\textbf{Lecturer:} Here is the problem. An arsenic-doped silicon epitaxial substrate is held at $1100\,^{\circ}\mathrm{C}$ until its isolated vacancies are in equilibrium with the surface. The donor concentration is $N_D=3 \times 10^{19}\ \mathrm{cm^{-3}}$, all ionised. At this temperature the model has an assumed intrinsic carrier concentration $n_i=10^{19}\ \mathrm{cm^{-3}}$ and an assumed total vacancy concentration $C_i=10^{14}\ \mathrm{cm^{-3}}$ in undoped silicon. Let $q$ be the vacancy charge in units of $+e$, and $a_q=C_q(n_i)/C_0$. The assumed ratios are $a_{+1}=0.2$, $a_{-1}=0.5$ and $a_{-2}=0.1$; by definition $a_0=1$. Find the total vacancy concentration in the substrate.

Take Boltzmann statistics for the carriers, dilute vacancies, and energy levels that doping does not shift relative to the band edges. Arsenic--vacancy pairs are not counted.

\textbf{Student:} Extra electrons turn neutral vacancies into negative ones. So $C_0$ must fall.

\textbf{Lecturer:} The surface replaces them. Forming a vacancy of charge $q$ gives $q$ electrons to the reservoir at the Fermi level $E_F$, so
\begin{equation}
C_q=N_s g_q\exp\left(-\frac{G_q+qE_F}{k_BT}\right).
\end{equation}
Here $N_s$ is the lattice-site density, $g_q$ the degeneracy, and $G_q$ the formation free energy at $E_F=0$, the valence-band edge. For $q=0$, $E_F$ drops out, so $C_0$ does not depend on doping.

\textbf{Student:} And the charged ones?

\textbf{Lecturer:} With $E_i$ the intrinsic Fermi level, Boltzmann statistics give $n/n_i=\exp[(E_F-E_i)/k_BT]$. Hence
\begin{equation}
\frac{C_q(n)}{C_q(n_i)}=\exp\left(-\frac{q(E_F-E_i)}{k_BT}\right)=\left(\frac{n}{n_i}\right)^{-q}.
\end{equation}
Multiply by $C_q(n_i)=a_qC_0$, sum over $q$, and divide by the intrinsic sum:
\begin{equation}
\frac{C_{\mathrm{total}}(n)}{C_{\mathrm{total}}(n_i)}=\frac{\sum_q a_q(n/n_i)^{-q}}{\sum_q a_q}.
\end{equation}

\textbf{Student:} Then I put $n=N_D$.

\textbf{Lecturer:} That would leave no holes, but $np=n_i^2$ requires some. Leaving out the vacancy charge, neutrality reads $n-n_i^2/n=N_D$, whose positive root is
\begin{equation}
n=\frac{N_D}{2}+\sqrt{\frac{N_D^2}{4}+n_i^2}=3.30 \times 10^{19}\ \mathrm{cm^{-3}}.
\end{equation}
So $x=n/n_i=3.30$, with no unit. At $T=(1100+273.15)\ \mathrm{K}=1373.15\ \mathrm{K}$ the Fermi level has risen by $k_BT\ln x=141\ \mathrm{meV}$.

\textbf{Student:} Now the sum. Does $q=-2$ give $x^{-2}$?

\textbf{Lecturer:} No, $x^{-(-2)}=x^2$. The enhancement is
\begin{equation}
\begin{aligned}
\frac{C_{\mathrm{total}}(n)}{C_i}
&=\frac{a_{+1}x^{-1}+1+a_{-1}x+a_{-2}x^2}{a_{+1}+1+a_{-1}+a_{-2}}\\
&=\frac{0.0606+1+1.65+1.09}{1.80}=2.11,
\end{aligned}
\end{equation}
and therefore
\begin{equation}
C_{\mathrm{total}}(n)=2.11\times C_i=2.11 \times 10^{14}\ \mathrm{cm^{-3}}.
\end{equation}

\textbf{Student:} You left the vacancy charge out of neutrality.

\textbf{Lecturer:} Each vacancy carries at most two elementary charges here, so their charge density is at most a fraction $1.4 \times 10^{-5}$ of $eN_D$.

Which charge states carry the increase in the total as the doping rises? The plot shows the total and each $C_q$ against $N_D$ for vacancies in equilibrium with the surface at $1100\,^{\circ}\mathrm{C}$, with $n_i=10^{19}\ \mathrm{cm^{-3}}$, $C_i=10^{14}\ \mathrm{cm^{-3}}$ and the ratios $a_q$ held fixed. The neutral concentration stays flat while the negative ones rise: at the substrate's doping the singly negative vacancies are the most numerous, and at higher doping the doubly negative ones overtake them.

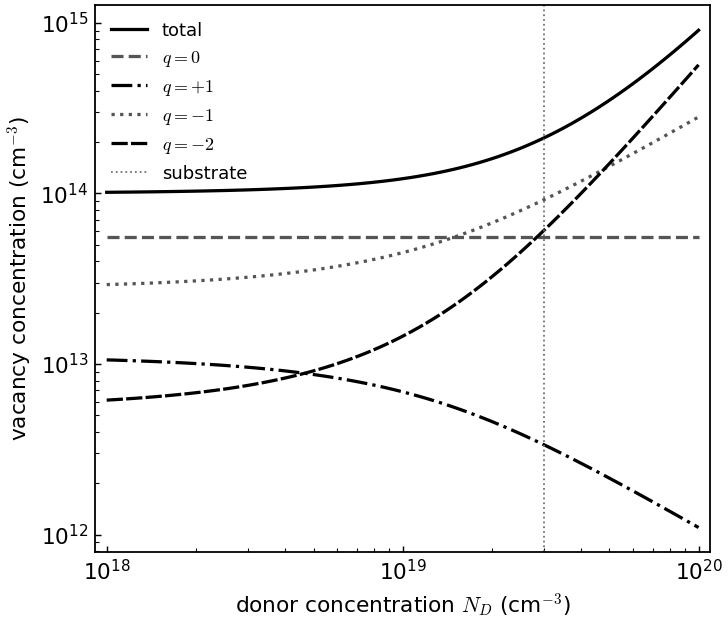

\textbf{Student:} And if the surface could not supply vacancies?

\textbf{Lecturer:} Then your objection would hold. With the total fixed at $C_i$ and the charge states still in equilibrium, $C_0$ would fall to $0.473$ of its intrinsic value, the reciprocal of the enhancement.